# Single annihilation in stretched ethylene: the assumption of unpolarised C–H pairs

**Problem.** A single spin annihilator acts on an unrestricted Hartree–Fock (UHF) determinant for the C=C dissociation of ethylene. The resulting $\langle\hat S^2\rangle$ is evaluated on the assumption that the σ and π pairs of the C=C bond carry all the spin polarisation. Locate this assumption in the derivation, derive the first correction when it is dropped, and find its size.

## (a) Weights after annihilation

Set $\hbar=1$. Let the normalised determinant $\Psi$ have $\hat S_z$ eigenvalue $s\ge 0$ and weight $w_S$ in total spin $S\ge s$. Apply $\hat A=\hat S^2-(s+1)(s+2)$ once, with the orbitals fixed. It multiplies each spin component by a number $a_S$, so the renormalised weights are

$$\tilde w_S=\frac{w_Sa_S^2}{\sum_{S'}w_{S'}a_{S'}^2},\qquad a_S=S(S+1)-(s+1)(s+2).$$

From here on $s=0$, so $a_0=-2$, $a_1=0$, $a_2=4$ and $a_3=10$. The triplet is removed, while the quintet and septet weights grow by factors of 4 and 25 relative to the singlet. With averages taken in $\Psi$, the new expectation value of $\hat S^2$ is

$$X=\frac{\langle\hat A\hat S^2\hat A\rangle}{\langle\hat A^2\rangle}=\frac{\langle\hat S^6\rangle-4\langle\hat S^4\rangle+4\langle\hat S^2\rangle}{\langle\hat S^4\rangle-4\langle\hat S^2\rangle+4}.\tag{1}$$

## (b) The moments

Use corresponding orbitals: the $k$th spin-up orbital has spatial overlap $T_k\in[0,1]$ with the $k$th spin-down orbital and is orthogonal to the others. Define $p_k=(1-T_k^2)/2$.

Rotate all spins by $\theta$ about the $y$ axis and put $x=\cos\theta$. The overlap of $\Psi$ with its rotated image factorises into one $2\times2$ determinant per pair,

$$\cos^2(\theta/2)+T_k^2\sin^2(\theta/2)=1+p_k(x-1).$$

The rotation conserves $S$, and a normalised component with zero spin projection has the Legendre polynomial $P_S(x)$ as its overlap. Hence

$$\sum_S w_SP_S(x)=\prod_k\,[1+p_k(x-1)]=\sum_j e_j\,(x-1)^j,\tag{2}$$

where $e_j$ is the $j$th elementary symmetric polynomial of the $p_k$. With $\lambda=S(S+1)$,

$$P_S=1+\frac{\lambda}{2}(x-1)+\frac{\lambda(\lambda-2)}{16}(x-1)^2+\frac{\lambda(\lambda-2)(\lambda-6)}{288}(x-1)^3+\dots$$

Matching powers of $x-1$ in (2) gives

$$\langle\hat S^2\rangle=2e_1,\qquad\langle\hat S^4\rangle=4e_1+16e_2,\qquad\langle\hat S^6\rangle=8e_1+128e_2+288e_3.$$

Equation (1) becomes

$$X=\frac{16e_2+72e_3}{1-e_1+4e_2}.\tag{3}$$

## (c) Where the assumption enters

Model ethylene by eight pairs: σ, π, four C–H pairs, and two carbon cores that keep $T_k=1$ throughout. Equations (1)–(3) hold for any number of polarised pairs. The assumption enters when $p_k=0$ is inserted for the C–H pairs.

The product (2) is then at most quadratic, so $e_3=0$ and $w_S=0$ for $S\ge3$: the factor 25 has nothing to act on. With $u=p_\sigma+p_\pi$ and $v=p_\sigma p_\pi$, the identity $x^2=(P_0+2P_2)/3$ gives

$$w_0=1-u+\tfrac43v,\qquad w_1=u-2v,\qquad w_2=\tfrac23v,$$

and (3) reduces to

$$X_0=\frac{16v}{D_0},\qquad D_0=w_0+4w_2=1-u+4v.$$

Define the dissociation limit by $T_\sigma=T_\pi=0$, so that $u=1$, $v=1/4$ and $D_0=1$. Annihilation turns the weights $(1/3,\,1/2,\,1/6)$ into $(1/3,\,0,\,2/3)$. It therefore raises $\langle\hat S^2\rangle$ from the UHF value 2 to $X_0=4$.

## (d) First correction

Give each C–H pair $p_k=r$, hold $T_\sigma$ and $T_\pi$ fixed, and put $\eta=4r$. Then

$$e_1=u+4r,\qquad e_2=v+4ur+6r^2,\qquad e_3=4vr+6ur^2+4r^3.$$

The UHF value rises by $2\eta$. To first order in $\eta$, the numerator of (3) gains $(16u+72v)\eta$ and the denominator gains $(4u-1)\eta$. Thus

$$\boxed{X=X_0+C\eta+O(\eta^2),\qquad C=\frac{16u+72v-(4u-1)X_0}{D_0}.}\tag{4}$$

To isolate the septet, note that the $x^3$ coefficient of (2) is $v\eta$ to first order, and that $x^3=(3P_1+2P_3)/5$. To this order,

$$w_3=\tfrac25v\eta,\qquad\tilde w_3=\frac{25w_3}{D_0}=\frac{10v\eta}{D_0}.$$

Adding a small weight $\tilde w_3$ at $\lambda=12$ and renormalising shifts the mean by $\tilde w_3(12-X_0)$. In the dissociation limit this shift is $20\eta$, while (4) gives

$$X=4+22\eta+O(\eta^2).$$

The first-order correction there is 11 times the change in the UHF value, and the septet supplies 10/11 of it.

## (e) Size of the correction

Take an assumed overlap of 0.995 for each C–H pair, which gives $\eta=$ 0.0199. The σ and π overlaps in the table are also assumed and represent three stages of stretching. All results belong to this model.

| $T_\sigma$ | $T_\pi$ | UHF value $2(u+\eta)$ | $X_0$ | First correction $C\eta$ | $X-X_0$ from (3) |
|---|---|---|---|---|---|
| 1 | 0.5 | 0.790 | 0 | 0.192 | 0.198 |
| 0.7 | 0.2 | 1.510 | 2.595 | 0.411 | 0.402 |
| 0 | 0 | 2.040 | 4.000 | 0.439 | 0.424 |

The largest relative deviation of $C\eta$ from the last column is 3.5 %.

In the first row $v=0$, so the assumption predicts a pure singlet after annihilation. Dropping it leaves a quintet, which contributes $16p_\pi\eta/(1-p_\pi)$ to $X$ at first order. In the other two rows $X$ exceeds the UHF value.

The C–H overlap $T_k$ is varied in the figure, which compares the full change $X-X_0$ from (3) with the first correction $C\eta$ for the first row ($T_\sigma=$ 1, $T_\pi=$ 0.5) and for dissociation ($T_\sigma=T_\pi=0$). In both cases the annihilated value rises much faster than the UHF value as the overlap falls below 1. The first correction is accurate near the assumed overlap of 0.995; at smaller overlaps it increasingly overestimates the change at dissociation and underestimates it for the first row.

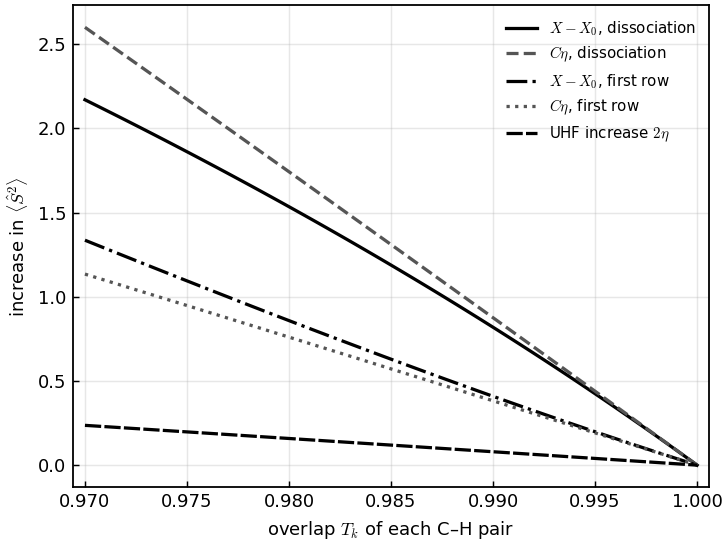

At dissociation, to first order, annihilation raises the septet weight from 0.20 % to 5.0 %. The C–H polarisation adds 0.040 to the UHF value of $\langle\hat S^2\rangle$ but **0.44 to the annihilated value**, which is 11 % of $X_0$.